# Appendix A. Kapitza conductance from the Green–Kubo integral: a wrong reading and its repair

The running Green–Kubo integral of two finite bodies decays as a single exponential if each body keeps a uniform temperature. Reading the Kapitza conductance $G$ from that exponential is wrong when $GL/\kappa$ is not small, where $L$ is the thickness of a body and $\kappa$ its thermal conductivity. Section A.2 makes this mistake deliberately, starting from the valid premises of Section A.1.

## A.1 Model and running integral

Two slabs of cross-section $A$ meet at $z=0$. Slab 1 fills $-L_1<z<0$, slab 2 fills $0<z<L_2$, and the pair is isolated, with equilibrium temperature $T$. Slab $i$ has heat capacity per volume $c_i$, thermal conductivity $\kappa_i$ and total heat capacity $C_i=Ac_iL_i$. On time scales longer than a microscopic correlation time $t_m$, a small temperature deviation $\theta_i(z,t)$ is taken to obey Fourier's law with constant coefficients,

$$c_i\,\partial_t\theta_i=\kappa_i\,\partial_z^2\theta_i , \tag{A1}$$

with no flux through the outer faces. The interface stores no heat. The flux $j$ through it, counted positive from 1 to 2, defines $G$:

$$j=-\kappa_1\partial_z\theta_1\big|_{0}=-\kappa_2\partial_z\theta_2\big|_{0}=G\,[\theta_1(0,t)-\theta_2(0,t)] . \tag{A2}$$

The slab resistances $r_i$, diffusion times $t_i$, Biot numbers $B_i$ and reduced heat capacity per area $\gamma$ are

$$r_i=\frac{L_i}{\kappa_i},\qquad t_i=\frac{c_iL_i^2}{\kappa_i},\qquad B_i=Gr_i,\qquad \frac1\gamma=\frac1{c_1L_1}+\frac1{c_2L_2}, \tag{A3}$$

and $B=B_1+B_2$.

The microscopic dynamics is classical and stationary. Let $\varepsilon(t)$ be the excess of the energy of slab 1 over its mean, so that $q=-d\varepsilon/dt$ is the power crossing the interface. With brackets for equilibrium averages, the running integral is

$$\Phi(t)=\frac{1}{Ak_BT^2}\int_0^t\langle q(0)\,q(t')\rangle\,dt' . \tag{A4}$$

Stationarity gives $\langle q(0)q(t')\rangle=\langle q(t-t')q(t)\rangle$, whose integral over $t'$ is $\langle[\varepsilon(0)-\varepsilon(t)]\,q(t)\rangle$. The equal-time average $\langle\varepsilon q\rangle=-\tfrac12\,d\langle\varepsilon^2\rangle/dt$ vanishes, which leaves

$$\Phi(t)=\frac{\langle\varepsilon(0)\,q(t)\rangle}{Ak_BT^2}. \tag{A5}$$

At fixed total energy, a small fluctuation changes the entropy by $\delta S=-(A/2T^2)\int c\,\theta^2dz$, and Einstein's formula gives it a probability proportional to $\exp(\delta S/k_B)$. Split each $\theta_i$ into its slab mean $\bar\theta_i$ and a remainder. The two parts enter $\delta S$ in separate squares, so the remainder averages to zero at given $\varepsilon$. The mean initial profile is therefore uniform in each slab, with $\bar\theta_1=\varepsilon/C_1$ and $\bar\theta_2=-\varepsilon/C_2$. The initial temperature step and the variance of $\varepsilon$ are

$$\Delta_0=\frac{\varepsilon}{A\gamma},\qquad \langle\varepsilon^2\rangle=k_BT^2A\gamma . \tag{A6}$$

We adopt Onsager's regression hypothesis: for $t\gg t_m$, the mean power at given $\varepsilon(0)$ is $Aj(t)$, with $j$ calculated from (A1) and (A2). Since $j$ is proportional to $\Delta_0$, Eqs. (A5) and (A6) give

$$\Phi(t)=\frac{j(t)}{\Delta_0}. \tag{A7}$$

The running integral is thus the interface flux that follows a unit temperature step between two initially uniform slabs.

**The Si/Ge model.** Slab 1 represents silicon and slab 2 germanium, at $T$ = 300 K, with equal thicknesses $L$ = 1000 nm. The conductivities are the compiled values $\kappa_1$ = 130 W/(m K) and $\kappa_2$ = 58 W/(m K) (Ioffe Institute, temperature not stated), taken to apply at $T$. The heat capacities $c_1$ = 1.6 MJ/(m³ K) and $c_2$ = 1.7 MJ/(m³ K) are assumed, as is the conductance $G$ = 300 MW/(m² K). Equations (A1) and (A2) are premises at every thickness considered, and all numerical results belong to this model.

The function $\Phi(t)$ of the model will be called the record. Its long-time tail is $a\,e^{-t/\tau}$, with $a$ = 65.1 MW/(m² K) and $\tau$ = 10.9 ns, as follows from Eqs. (A14) and (A15) below. The conductance is to be recovered from the record and the properties of the slabs.

## A.2 The wrong attempt

**This derivation contains a faulty line, and its answer is wrong.**

Energy conservation requires $c_1L_1\,d\bar\theta_1/dt=-j$ and $c_2L_2\,d\bar\theta_2/dt=j$. The difference of the mean temperatures, $\bar\Delta=\bar\theta_1-\bar\theta_2$, therefore obeys

$$\gamma\,\frac{d\bar\Delta}{dt}=-j . \tag{W1}$$

The attempt now argues that each slab starts uniform and can therefore be described by a single temperature throughout the relaxation. It writes the interface law as

$$j=G\,\bar\Delta . \tag{W2}$$

Equations (W1) and (W2) give $\bar\Delta=\Delta_0e^{-Gt/\gamma}$, and (A7) turns this into

$$\Phi(t)=G\,e^{-Gt/\gamma}=G\exp\!\left[-GAt\left(\frac1{C_1}+\frac1{C_2}\right)\right]. \tag{W3}$$

The tail of the record is exponential, so the attempt equates its decay time with $\gamma/G$ and reports the conductance

$$G_w=\frac{\gamma}{\tau}. \tag{W4}$$

With $\gamma$ = 0.824 J/(m² K), this gives the **wrong answer** $G_w$ = 75.5 MW/(m² K).

## A.3 The symptom

The attempt fails three checks, none of which requires knowledge of $G$.

**The supposed interface property depends on the thickness.** The conductance in (A2) is a local coefficient and contains no slab dimension. With the same interface and both slabs doubled to 2000 nm, the decay time becomes 39.0 ns, and (W4) returns 42.2 MW/(m² K). This is 0.559 times the first answer, whereas (W3) requires the decay time to double and the answer to stay the same.

**Amplitude and decay time disagree.** Equation (W3) contains $G$ both as a prefactor and in the exponent, so it requires $a\tau=\gamma$. The record has $a\tau/\gamma$ = 0.862. Integrating (W1) while $\bar\Delta$ falls from $\Delta_0$ to zero shows, with (A7), that the area under the whole record is $\gamma$. The missing 13.8% of the area must lie in faster components, which (W3) lacks.

**The early record is too high.** The function (W3) decreases from its prefactor, so it cannot exceed the conductance. At an assumed reading time $t_w$ = 10 ps, taken to be long compared with $t_m$, the record has the value 252 MW/(m² K), from Eq. (A18) below. This is 3.34 times $G_w$.

## A.4 The faulty line

The faulty line is (W2). Equation (W1) expresses energy conservation and holds for any profile, and (A7) needs uniformity at the initial instant alone. The interface law (A2), however, contains the temperatures of the two faces at $z=0$, and (W2) replaces them by the slab means. A flux $j$ requires a gradient $-j/\kappa_i$ at each of these faces, so the slabs cease to be uniform as soon as heat flows.

The size of the omitted temperature differences follows from the profile in the tail. Let $u=1-|z|/L_i$ run from 0 at the outer face of either slab to 1 at the interface. The solutions of (A1) that decay as $e^{-t/\tau}$, have insulated outer faces and carry the flux $j$ at $z=0$ are

$$\theta_1=j\,r_1\frac{\cos x_1u}{x_1\sin x_1},\qquad \theta_2=-j\,r_2\frac{\cos x_2u}{x_2\sin x_2},\qquad x_i=\sqrt{t_i/\tau}. \tag{A8}$$

The mean of $\cos(xu)/(x\sin x)$ over $u$ is $1/x^2$, and its value at the interface is $\cot x/x$. The mean and face temperatures of slab $i$ thus differ by $j\,r_i\,h(x_i)$, where

$$h(x)=\frac1{x^2}-\frac{\cot x}{x}. \tag{A9}$$

Adding these two differences to the jump $j/G$ gives the relation that replaces (W2) in the tail:

$$\bar\Delta=j\left[\frac1G+r_1h(x_1)+r_2h(x_2)\right]. \tag{A10}$$

The partial-fraction expansion of the cotangent gives

$$h(x)=\sum_{n=1}^{\infty}\frac{2}{n^2\pi^2-x^2}=\frac13+\frac{x^2}{45}+\dots \tag{A11}$$

Each term of the sum increases on $0<x<\pi$, so $h>1/3$ there; Section A.5 shows that both $x_i$ of the tail lie in this interval. Relative to the term $1/G$ that (W2) keeps, the omitted terms therefore exceed $B/3$. The model has $B_1$ = 2.31 and $B_2$ = 5.17, and the omitted terms together are larger than the retained one.

## A.5 The mended derivation

### The full relaxation

Denote the Laplace transform by $\tilde f(s)=\int_0^\infty e^{-st}f(t)\,dt$, and put $y_i=\sqrt{st_i}$. With uniform initial values $\theta_i^0$, insulated outer faces and interface flux $\tilde\jmath$, Eq. (A1) has the solutions

$$\tilde\theta_1=\frac{\theta_1^0}{s}-\tilde\jmath\,r_1\frac{\cosh y_1u}{y_1\sinh y_1},\qquad \tilde\theta_2=\frac{\theta_2^0}{s}+\tilde\jmath\,r_2\frac{\cosh y_2u}{y_2\sinh y_2}. \tag{A12}$$

Inserting their values at $u=1$ into (A2) gives $\tilde\jmath/G=\Delta_0/s-\tilde\jmath\sum_i r_i\coth y_i/y_i$. By (A7),

$$\tilde\Phi(s)=\frac1s\left[\frac1G+\sum_{i=1}^{2}r_i\frac{\coth y_i}{y_i}\right]^{-1}. \tag{A13}$$

If $B_1,B_2\to0$ at fixed $G$ and fixed heat capacities, then $r_i\coth y_i/y_i\to1/(sc_iL_i)$ and $\tilde\Phi\to G/(s+G/\gamma)$. This is the transform of (W3), which is thereby the limit of vanishing Biot numbers.

### Decay rates and amplitudes

The conduction problem (A1)–(A2) is self-adjoint and dissipative, so the poles of (A13) lie on the negative real axis, at $s=-\lambda_n$. The origin is not a pole, because $\tilde\Phi(0)=\gamma$. With $x_{in}=\sqrt{\lambda_nt_i}$, the bracket in (A13) vanishes when

$$\frac1G=\sum_{i=1}^{2}r_i\frac{\cot x_{in}}{x_{in}} . \tag{A14}$$

The residues give

$$\Phi(t)=\sum_{n=1}^{\infty}a_ne^{-\lambda_nt},\qquad \frac1{a_n}=\frac12\sum_{i=1}^{2}r_i\left(\frac1{\sin^2x_{in}}+\frac{\cot x_{in}}{x_{in}}\right). \tag{A15}$$

The expression in parentheses equals $(x+\sin x\cos x)/(x\sin^2x)$, which is positive for $x>0$. Every amplitude is therefore positive. The same expression equals $-x\,d(\cot x/x)/dx$, so the right side of (A14) falls monotonically from $+\infty$ to $-\infty$ between successive singularities. The smallest root is consequently reached before either argument equals $\pi$. It defines the tail: $\tau=1/\lambda_1$, $a=a_1$ and $x_i=x_{i1}$.

### The corrected reading

Since $\sum_i r_i/x_i^2=\tau/\gamma$, Eq. (A14) for the smallest root can be written with (A9) as

$$\boxed{\;\frac1G=\frac{\tau}{\gamma}-r_1\,h\!\left(\sqrt{t_1/\tau}\right)-r_2\,h\!\left(\sqrt{t_2/\tau}\right)\;} \tag{A16}$$

The same result follows from (A10) and (W1), because $j=\gamma\bar\Delta/\tau$ in the tail. Its right side contains the recorded decay time and the slab properties, so it yields $G$ directly. It holds at any Biot numbers, under the premises of linear Fourier conduction, an interface without heat capacity, insulated outer faces and regression for $t\gg t_m$.

The area rule reads $\sum_na_n/\lambda_n=\gamma$. All its terms are positive, so $a\tau<\gamma$. Combining this with (A16) and $h>1/3$ gives

$$a<G_w<\frac{G}{1+B/3}<G . \tag{A17}$$

The decay time read through (W4) thus underestimates $G$, and the tail amplitude underestimates it further. Equation (A17) also gives $G_w(r_1+r_2)<3$, however large $B$ is, so a Biot number formed with $G_w$ understates the violation. In the model that number is 1.88, against $B$ = 7.48.

### Short times and the Green–Kubo formula

For $t\ll t_1,t_2$, the transform is needed at large $s$, where $\coth y_i\to1$. Equation (A13) then becomes $\tilde\Phi=G/(s+\sqrt{s/t_K})$, with inverse

$$\Phi(t)=G\,e^{t/t_K}\operatorname{erfc}\sqrt{t/t_K},\qquad \frac1{\sqrt{t_K}}=G\left(\frac1{\sqrt{\kappa_1c_1}}+\frac1{\sqrt{\kappa_2c_2}}\right). \tag{A18}$$

The expansion begins as $\Phi=G\,[1-2\sqrt{t/(\pi t_K)}+\dots]$. The initial value of the macroscopic relaxation is $G$ at any Biot numbers, which gives the Green–Kubo formula

$$G\simeq\frac1{Ak_BT^2}\int_0^{t^*}\langle q(0)\,q(t)\rangle\,dt,\qquad t_m\ll t^*\ll t_K,\,t_1,\,t_2 . \tag{A19}$$

Its leading relative deficit is $2\sqrt{t^*/(\pi t_K)}$. The upper limit cannot be sent to infinity for finite slabs, since (A15) tends to zero. Thicker slabs do not lengthen the plateau beyond $t_K$, which contains no thickness: for semi-infinite Fourier media, (A18) holds at all macroscopic times and also tends to zero.

### The harmonic limit

Replace the slabs by semi-infinite harmonic leads joined by a harmonic interface, with incident waves in thermal equilibrium at $T$, and use the symmetrised quantum correlation in (A4). Consider a transmission eigenchannel of frequency $\omega$ and transmission probability $\mathcal T$. With phases absorbed into the incident annihilation operators $\alpha_1$ and $\alpha_2$, the wave leaving into lead 2 has the operator $\beta=\sqrt{\mathcal T}\,\alpha_1+\sqrt{1-\mathcal T}\,\alpha_2$. The net number of quanta transferred by one wave packet is

$$\beta^\dagger\beta-\alpha_2^\dagger\alpha_2=\sum_{k,l}\alpha_k^\dagger M_{kl}\alpha_l,\qquad M=\begin{pmatrix}\mathcal T&\sqrt{\mathcal T(1-\mathcal T)}\\ \sqrt{\mathcal T(1-\mathcal T)}&-\mathcal T\end{pmatrix}.$$

Its mean vanishes. With $\bar n=1/(e^{\hbar\omega/k_BT}-1)$, Wick's theorem gives its variance as $\bar n(\bar n+1)\operatorname{tr}M^2=2\mathcal T\bar n(\bar n+1)$.

A long interval $t_0$ contains $t_0\,d\omega/2\pi$ independent wave packets per channel in the band $d\omega$, and each quantum carries $\hbar\omega$. By (A4), the variance of the energy transferred in that interval also equals $2t_0Ak_BT^2\,\Phi(\infty)$. Equating the two expressions, with $\Xi(\omega)$ the sum of $\mathcal T$ over channels, gives

$$\Phi(\infty)=\frac1{Ak_BT^2}\int_0^\infty\frac{d\omega}{2\pi}(\hbar\omega)^2\,\Xi\,\bar n(\bar n+1)=\frac1A\int_0^\infty\frac{d\omega}{2\pi}\,\hbar\omega\,\Xi(\omega)\frac{\partial\bar n}{\partial T}. \tag{A20}$$

This is the Landauer conductance, referred to the temperatures of the incident waves. The infinite upper limit is admissible here because those waves stay at $T$ whatever energy has crossed, whereas the face temperatures in (A12) respond to the flux.

## A.6 Size of the error in the Si/Ge model

At $L$ = 1000 nm the diffusion times are $t_1$ = 12.3 ns and $t_2$ = 29.3 ns. The recorded decay time then gives $x_1$ = 1.06 and $x_2$ = 1.64, with $h(x_1)$ = 0.361 and $h(x_2)$ = 0.414. Equation (A16) divides the resistance $1/G_w$ = 13.2 m² K/GW into three parts:

| Part | Term | Resistance (m² K/GW) | Share (%) |
|---|---|---|---|
| Silicon slab | $r_1h(x_1)$ | 2.78 | 21.0 |
| Germanium slab | $r_2h(x_2)$ | 7.14 | 53.9 |
| Interface | $1/G$ | 3.33 | 25.2 |

The largest part of the resistance that the attempt assigned to the interface lies in the germanium slab. Subtracting both slab terms returns $G$ = 300 MW/(m² K), the value assumed at the start. The wrong answer is too small by a factor of 3.97, a deficit of 75%. Used in the forward direction with the correct $G$, Eq. (W3) predicts a decay time of 2.75 ns instead of 10.9 ns. Identifying the tail amplitude with the conductance gives a value too small by a factor of 4.61.

Solving (A14) for other thicknesses, with $L_1=L_2=L$ and the same interface, gives the following values. Conductances are in MW/(m² K).

| $L$ (nm) | $B$ | $\tau$ (ns) | Wrong value $G_w$ | Bound $G/(1+B/3)$ | $G/G_w$ |
|---|---|---|---|---|---|
| 10 | 0.0748 | 0.0282 | 293 | 293 | 1.03 |
| 100 | 0.748 | 0.347 | 238 | 240 | 1.26 |
| 1000 | 7.48 | 10.9 | 75.5 | 85.9 | 3.97 |
| 2000 | 15.0 | 39.0 | 42.2 | 50.1 | 7.11 |
| 10000 | 74.8 | 888 | 9.28 | 11.6 | 32.3 |

By (A17), $G_w$ cannot reach nine tenths of $G$ unless $B<1/3$, which in the model requires $L$ below 44.6 nm. In the opposite limit $B\to\infty$, the left side of (A14) drops out and $x_2$ tends to 1.84. The product $G_wL$ then tends to 95.1 W/(m K), a value fixed by the slab properties and independent of $G$.

The plot below shows the three readings of the tail and the bound in (A17) against the thickness $L_1=L_2=L$, with $\kappa_i$, $c_i$ and $G$ = 300 MW/(m² K) held fixed. The wrong reading $G_w$ and the tail amplitude $a$ approach $G$ only for thin slabs; both stay below the bound $G/(1+B/3)$ and fall as $1/L$ for thick ones. The corrected reading (A16) returns $G$ at every thickness.

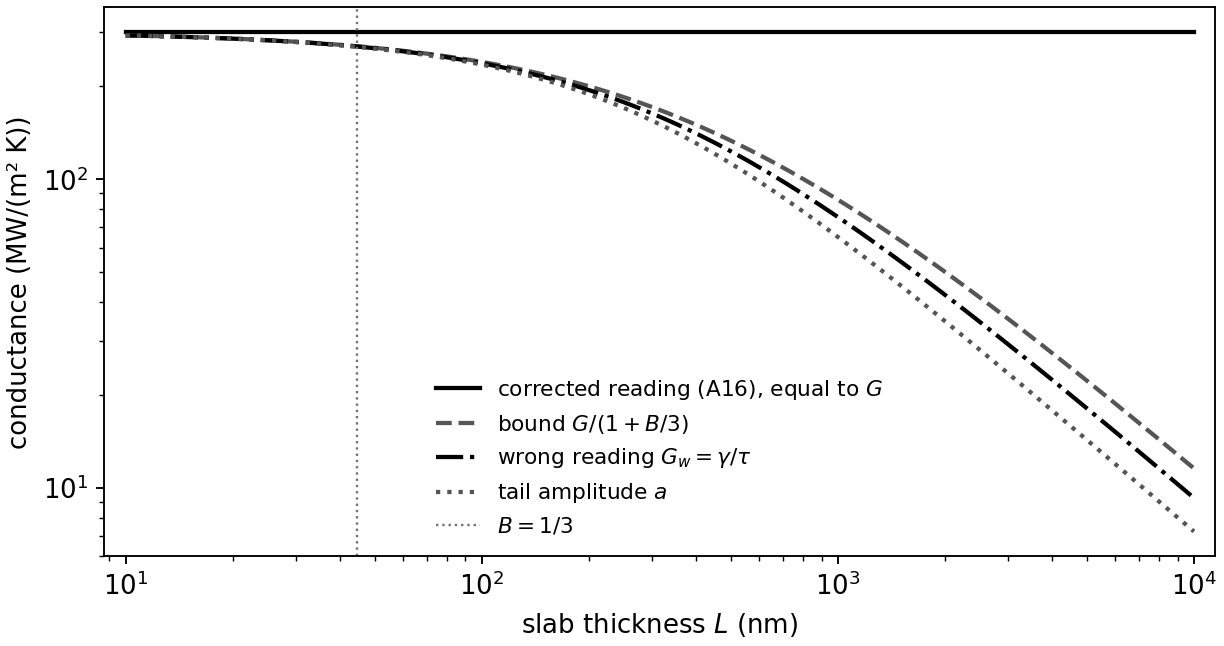

The corrected reading accordingly becomes more sensitive to the decay time as the slabs thicken. Differentiating (A14) at fixed slab properties and using (A15) gives $d\ln G/d\ln\tau=-G/a$. At $L$ = 1000 nm, a small relative error in $\tau$ is thus magnified 4.61 times in $G$.

The short-time reading (A19) is limited by $t_K$ = 0.384 ns. At $t_w$ = 10 ps, which is short compared with both diffusion times, (A18) puts the running integral 15.9% below $G$, whereas (W3) with the correct $G$ predicts a drop of 0.36%. Inserting the recorded value $\Phi(t_w)$ into (A18) and solving for $G$, on which $t_K$ also depends, removes this deficit.